# Appendix: Thermal error of spin initialisation by reservoir loading

## Conventions and result

An empty quantum dot is coupled to one reservoir of holes at temperature $T$ and can take up a single hole. The lowest orbital level is a doublet that a magnetic field $B$ splits by the Zeeman energy

$$E_Z=g\mu_B B>0 ,$$

where $g$ is the magnitude of the g-factor along the field. The lower state, $\mathrm g$, is the spin to be prepared. The upper state, $\mathrm e$, is the wrong spin.

All energies are hole energies: $\varepsilon_\sigma$ is the energy needed to add a hole in state $\sigma$, measured from the Fermi level of the hole reservoir. An electron state at energy $E$ relative to the Fermi level corresponds to a hole energy $\varepsilon=-E$. It lacks its electron with probability

$$1-\frac{1}{1+e^{E/k_BT}}=\frac{1}{1+e^{\varepsilon/k_BT}}\equiv f(\varepsilon),$$

so holes obey the Fermi function in their own energy. With the Fermi level midway between the Zeeman levels,

$$\varepsilon_{\mathrm g}=-\tfrac12E_Z,\qquad \varepsilon_{\mathrm e}=+\tfrac12E_Z .$$

The dot has three allowed states: empty ($0$), $\mathrm g$ and $\mathrm e$. Two-hole states and higher orbitals are excluded. The spin does not flip inside the dot, and the bare tunnel rate $\Gamma$ is the same for both spins. With $x=E_Z/k_BT$, two different errors follow.

- **First loading.** The first hole to enter the empty dot has the wrong spin with probability
$$\eta_1=\frac{1}{1+e^{x/2}} .$$
- **Exchange equilibrium.** After many exchanges of holes with the reservoir, the fraction of wrong spins among occupied dots is
$$\eta_\infty=\frac{1}{1+e^{x}} .$$

## Derivation I: tunnelling rates and the master equation

**Rates.** Let $c_k$ remove a hole from reservoir state $k$ and let $d_\sigma^\dagger$ put one into the empty dot. The tunnelling Hamiltonian is

$$H_T=\sum_{k\sigma}\left(t_{k\sigma}\,d_\sigma^\dagger c_k+\text{h.c.}\right).$$

The index $k$ runs over all reservoir states, whatever their spin composition. Fermi's golden rule defines the bare rate

$$\Gamma_\sigma=\frac{2\pi}{\hbar}\sum_k|t_{k\sigma}|^2\,\delta(\varepsilon_\sigma-\varepsilon_k).$$

Loading requires an occupied reservoir state, and unloading requires an empty one. Since the delta function sets $\varepsilon_k=\varepsilon_\sigma$, the loading rate $L_\sigma$ and the unloading rate $U_\sigma$ are

$$L_\sigma=\Gamma_\sigma f(\varepsilon_\sigma),\qquad U_\sigma=\Gamma_\sigma\left[1-f(\varepsilon_\sigma)\right].$$

Now set $\Gamma_{\mathrm g}=\Gamma_{\mathrm e}=\Gamma$ and write

$$a=f(\tfrac12E_Z)=\frac{1}{1+e^{x/2}},\qquad b=f(-\tfrac12E_Z)=1-a .$$

The four rates become

$$L_{\mathrm g}=\Gamma b,\quad L_{\mathrm e}=\Gamma a,\quad U_{\mathrm g}=\Gamma a,\quad U_{\mathrm e}=\Gamma b .$$

**First loading.** Starting from an empty dot at $t=0$, the probability $S$ that no hole has yet entered obeys $\dot S=-(L_{\mathrm g}+L_{\mathrm e})S$. Because $a+b=1$, this gives $S=e^{-\Gamma t}$. The first hole enters state $\mathrm e$ between $t$ and $t+dt$ with probability $L_{\mathrm e}S\,dt$, so

$$\eta_1=\int_0^\infty\Gamma a\,e^{-\Gamma t}\,dt=a=\frac{1}{1+e^{x/2}} .$$

This is the first result. It refers to the spin at the moment of entry, whether or not the hole later leaves.

**Later exchange.** The occupation probabilities obey, with $\tau=\Gamma t$,

$$\frac{d}{d\tau}\begin{pmatrix}p_0\\p_{\mathrm g}\\p_{\mathrm e}\end{pmatrix}=
\begin{pmatrix}-1&a&b\\ b&-a&0\\ a&0&-b\end{pmatrix}
\begin{pmatrix}p_0\\p_{\mathrm g}\\p_{\mathrm e}\end{pmatrix}.$$

The characteristic polynomial of this matrix is $\lambda\left[(\lambda+1)^2-ab\right]$. With

$$s=\sqrt{ab}=\frac{1}{2\cosh(x/4)}$$

the eigenvalues are $0$, $-(1-s)$ and $-(1+s)$. The corresponding eigenvectors, in the order $(0,\mathrm g,\mathrm e)$, are

$$v_0=(s^2,\,b^2,\,a^2),\quad v_-=(1-2s,\,s-b,\,s-a),\quad v_+=(1+2s,\,-s-b,\,-s-a).$$

For the second row of $v_-$, for example, the eigenvalue equation requires $(s-b)^2=b(1-2s)$. This holds because $s^2=ab$ and $a+b=1$.

The components of $v_0$ sum to $s^2+a^2+b^2=1-s^2$, while those of $v_-$ and $v_+$ sum to zero. The empty initial state is decomposed as

$$(1,0,0)=\frac{v_0}{1-s^2}+\frac{v_-}{2(1-s)}+\frac{v_+}{2(1+s)} .$$

Each eigenvector evolves with its own exponential. The occupied populations are therefore

$$p_{\mathrm e}=\frac{a^2}{1-s^2}+\frac{s-a}{2(1-s)}e^{-(1-s)\tau}-\frac{s+a}{2(1+s)}e^{-(1+s)\tau},$$

$$p_{\mathrm g}=\frac{b^2}{1-s^2}+\frac{s-b}{2(1-s)}e^{-(1-s)\tau}-\frac{s+b}{2(1+s)}e^{-(1+s)\tau}.$$

At short times the master equation gives $p_{\mathrm e}\simeq a\tau$ and $p_{\mathrm g}\simeq b\tau$. The error among occupied dots thus starts at $a/(a+b)=\eta_1$. At long times both exponentials vanish, and

$$\eta_\infty=\frac{a^2}{a^2+b^2}=\frac{1}{1+(b/a)^2}=\frac{1}{1+e^{x}},$$

where $b/a=e^{x/2}$ was used. This is the second result. The equilibrium probability of finding the dot empty is

$$p_0(\infty)=\frac{s^2}{1-s^2} .$$

The slower exponential sets the approach to equilibrium, with time constant

$$t_{\mathrm{ex}}=\frac{1}{\Gamma(1-s)} .$$

Since $ab\le\tfrac14$, one has $s\le\tfrac12$, and $t_{\mathrm{ex}}$ lies between $1/\Gamma$ and $2/\Gamma$.

## Derivation II: Gibbs weights and the counting of events

This derivation starts from equilibrium and works back to the first loading. It uses neither a tunnelling Hamiltonian nor the Fermi function of the reservoir. The levels are first kept general, with their centre at $\varepsilon_0$:

$$\varepsilon_{\mathrm g}=\varepsilon_0-\tfrac12E_Z,\qquad \varepsilon_{\mathrm e}=\varepsilon_0+\tfrac12E_Z .$$

**Equilibrium.** A dot that exchanges heat and holes with a reservoir through a weak coupling has the grand-canonical probabilities

$$P_0=\frac1\Xi,\qquad P_\sigma=\frac{e^{-\varepsilon_\sigma/k_BT}}{\Xi},\qquad
\Xi=1+e^{-\varepsilon_{\mathrm g}/k_BT}+e^{-\varepsilon_{\mathrm e}/k_BT}.$$

The chemical potential is already contained in $\varepsilon_\sigma$, which is measured from the Fermi level. Conditioning on an occupied dot removes $P_0$ and $\Xi$:

$$\eta_\infty=\frac{P_{\mathrm e}}{P_{\mathrm g}+P_{\mathrm e}}
=\frac{1}{1+e^{(\varepsilon_{\mathrm e}-\varepsilon_{\mathrm g})/k_BT}}
=\frac{1}{1+e^{x}} .$$

The level centre $\varepsilon_0$ has cancelled. The equilibrium error is therefore independent of the position of the Fermi level, although the occupied fraction is not.

**Rates from equilibrium.** Let $L_\sigma$ and $U_\sigma$ now denote unknown, memoryless loading and unloading rates. Each occupied state is connected to the empty state alone, so stationarity of $P_\sigma$ requires

$$L_\sigma P_0=U_\sigma P_\sigma\quad\Longrightarrow\quad \frac{L_\sigma}{U_\sigma}=e^{-\varepsilon_\sigma/k_BT}.$$

This balance follows from the absence of closed loops among the three states. It needs no separate appeal to time reversal, which the magnetic field would break.

A second relation comes from the meaning of the bare rate. Suppose that tunnelling of the other spin is switched off. The occupation $p$ of state $\sigma$ then obeys

$$\dot p=L_\sigma(1-p)-U_\sigma p=L_\sigma-(L_\sigma+U_\sigma)p ,$$

and relaxes at the rate $L_\sigma+U_\sigma$. Equal bare rates mean that this sum has the same value $\Gamma$ for both spins. The two relations together give

$$L_\sigma=\frac{\Gamma}{1+e^{\varepsilon_\sigma/k_BT}},\qquad
U_\sigma=\frac{\Gamma}{1+e^{-\varepsilon_\sigma/k_BT}} .$$

**Counting loading events.** Follow one dot in equilibrium for a long time $\mathcal T$, and let $N_\sigma$ be the number of holes loaded into state $\sigma$. Every hole loaded into $\sigma$ must leave from $\sigma$ before the next one can enter. The numbers of loadings and unloadings in each spin state thus differ by at most one, and the long-time frequency of loading equals that of unloading:

$$\frac{N_\sigma}{\mathcal T}\to U_\sigma P_\sigma
=\frac{\Gamma}{\Xi}\,\frac{e^{-\varepsilon_\sigma/k_BT}}{1+e^{-\varepsilon_\sigma/k_BT}}
=\frac{\Gamma}{\Xi}\,\frac{1}{1+e^{\varepsilon_\sigma/k_BT}} .$$

The rates have no memory, so the spin of the next hole to enter an empty dot does not depend on how the dot became empty. The fraction of wrong spins among all loading events is therefore also the probability that the first loaded hole is wrong. The odds of a wrong first hole are

$$\frac{\eta_1}{1-\eta_1}=\frac{N_{\mathrm e}}{N_{\mathrm g}}
=\frac{1+e^{(\varepsilon_0-E_Z/2)/k_BT}}{1+e^{(\varepsilon_0+E_Z/2)/k_BT}} .$$

For the Fermi level midway between the levels, $\varepsilon_0=0$, and

$$\frac{\eta_1}{1-\eta_1}=\frac{1+e^{-x/2}}{1+e^{x/2}}=e^{-x/2}
\quad\Longrightarrow\quad \eta_1=\frac{1}{1+e^{x/2}} .$$

**Why the exponent doubles.** The mean time a hole stays in state $\sigma$ is $1/U_\sigma$. The equilibrium odds are the odds of loading multiplied by the ratio of these dwell times:

$$\frac{P_{\mathrm e}}{P_{\mathrm g}}=\frac{N_{\mathrm e}}{N_{\mathrm g}}\,\frac{U_{\mathrm g}}{U_{\mathrm e}}
=e^{-x/2}\,e^{-x/2}=e^{-x} .$$

A wrong hole is loaded less often and also leaves sooner. With the Fermi level midway, each effect contributes one factor $e^{-x/2}$. First loading contains the first factor, and exchange adds the second.

**Effect of the level position.** If both levels are raised far above the Fermi level, $\varepsilon_0/k_BT\to+\infty$, the odds of a wrong first hole tend to $e^{-x}$ and $\eta_1$ tends to $\eta_\infty$. The total loading rate $L_{\mathrm g}+L_{\mathrm e}$ then tends to zero. If both levels are lowered far below the Fermi level, the odds tend to one and $\eta_1$ tends to $\tfrac12$. The midway setting lies between these limits.

## Values for a germanium hole dot

Take a model hole dot in germanium with a given in-plane g-factor of 0.3 in a field of 1 T. Its Zeeman energy is 0.0174 meV. For an assumed reservoir temperature of 0.05 K,

$x=$ 4.03, $\quad\eta_1=$ 0.118, $\quad\eta_\infty=$ 0.0175.

In exchange equilibrium the dot is empty with probability 0.116. The error $\eta_\infty$ applies to the remaining, occupied cases.

The populations of Derivation I give the error at intermediate times. The table lists the probability that the dot is occupied and the error among occupied dots, for a dot that is empty at $t=0$.

| $\Gamma t$ | Occupied, $p_{\mathrm g}+p_{\mathrm e}$ | Error, $p_{\mathrm e}/(p_{\mathrm g}+p_{\mathrm e})$ |
|---|---|---|
| $\to0$ | $\to0$ | 0.118 |
| 1 | 0.585 | 0.0815 |
| 2 | 0.772 | 0.0550 |
| 5 | 0.875 | 0.0232 |
| 10 | 0.884 | 0.0177 |
| $\to\infty$ | 0.884 | 0.0175 |

With an assumed bare rate $\Gamma$ of 10⁶ s$^{-1}$, the time constant $t_{\mathrm{ex}}$ is 1.48 µs. For this rate $\hbar\Gamma/k_BT$ is 1.53 × 10⁻⁴ and $\hbar\Gamma/E_Z$ is 3.79 × 10⁻⁵, so both ratios are below one hundredth.

The formulas can also be solved for the temperature that gives a chosen error $\eta<\tfrac12$:

$$T_1=\frac{E_Z}{2k_B\ln(1/\eta-1)},\qquad
T_\infty=\frac{E_Z}{k_B\ln(1/\eta-1)}=2T_1 .$$

For a target error of 0.01, first loading requires a reservoir at 0.0219 K, and exchange equilibrium requires 0.0439 K. At a fixed Zeeman energy and a fixed error, exchange equilibrium thus allows twice the reservoir temperature.

Both errors rise with temperature, and the curve for exchange equilibrium is that for first loading shifted to the right by a constant distance, the factor of two in $T$ on the logarithmic axis. The plot shows $\eta_1$ and $\eta_\infty$ against the reservoir temperature for a g-factor of 0.3 and a field of 1 T, with the Fermi level midway between the Zeeman levels. The horizontal line marks the target error of 0.01, which the two curves cross at $T_1$ and $T_\infty$.

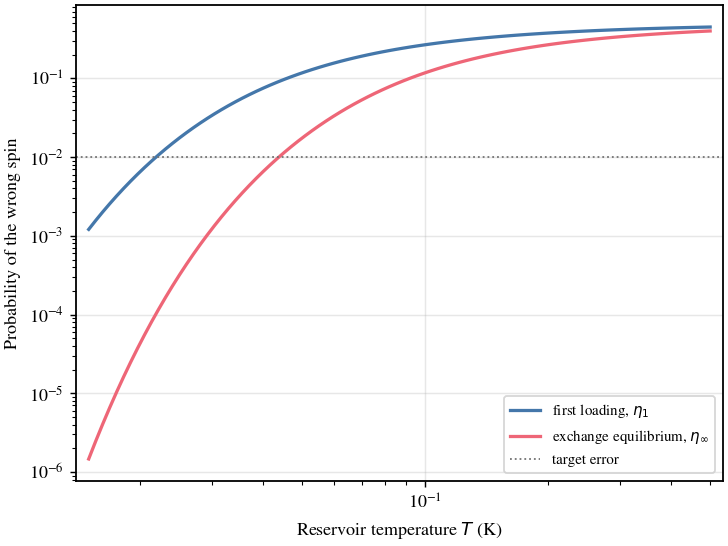

## What each route assumes

**Common to both routes.** The dot has the three states $0$, $\mathrm g$ and $\mathrm e$, and one reservoir with a single temperature and a single Fermi level. The first-loading result starts from an empty dot. Transitions are memoryless and can be described by populations, without coherence between $\mathrm g$ and $\mathrm e$. This description is taken in the regime $\hbar\Gamma\ll k_BT$ and $\hbar\Gamma\ll E_Z$.

**Derivation I.** Tunnelling is treated by the golden rule. The reservoir consists of independent holes that keep their Fermi distribution while the dot is loaded. Equal bare rates mean equal values of the golden-rule sum $\Gamma_\sigma$ at the two level energies. From these premises the route yields both errors and the full time dependence between them.

**Derivation II.** The equilibrium error requires the grand-canonical law for the weakly coupled dot, and no information on tunnel rates. The first-loading error requires, in addition, memoryless rates that leave this distribution stationary, and equal relaxation rates $L_\sigma+U_\sigma$. The Fermi form of the loading rates is then a consequence. In Derivation I the same sum is $\Gamma_\sigma f+\Gamma_\sigma(1-f)=\Gamma_\sigma$, so the two definitions of equal bare rates agree.

**Unequal bare rates.** If the bare rates differ, the loading rates at the midway setting are $\Gamma_{\mathrm g}b$ and $\Gamma_{\mathrm e}a$, and the first result becomes

$$\eta_1=\frac{\Gamma_{\mathrm e}}{\Gamma_{\mathrm e}+\Gamma_{\mathrm g}e^{x/2}} .$$

The equilibrium error is unchanged, because each ratio $L_\sigma/U_\sigma$ is independent of $\Gamma_\sigma$.

**Spin flips in the dot.** Let spin flips occur at rates $w_\uparrow$ from $\mathrm g$ to $\mathrm e$ and $w_\downarrow$ from $\mathrm e$ to $\mathrm g$, caused by a bath at the same temperature, with $w_\uparrow/w_\downarrow=e^{-x}$. They add the net flow $w_\uparrow p_{\mathrm g}-w_\downarrow p_{\mathrm e}$ from $\mathrm g$ to $\mathrm e$. This flow vanishes when $p_{\mathrm e}/p_{\mathrm g}=e^{-x}$, so $\eta_\infty$ is unchanged. The probability $\eta_1$ is also unchanged, since it refers to the spin at the moment of entry. The time dependence in between does change, and the table holds for $w_\uparrow=w_\downarrow=0$.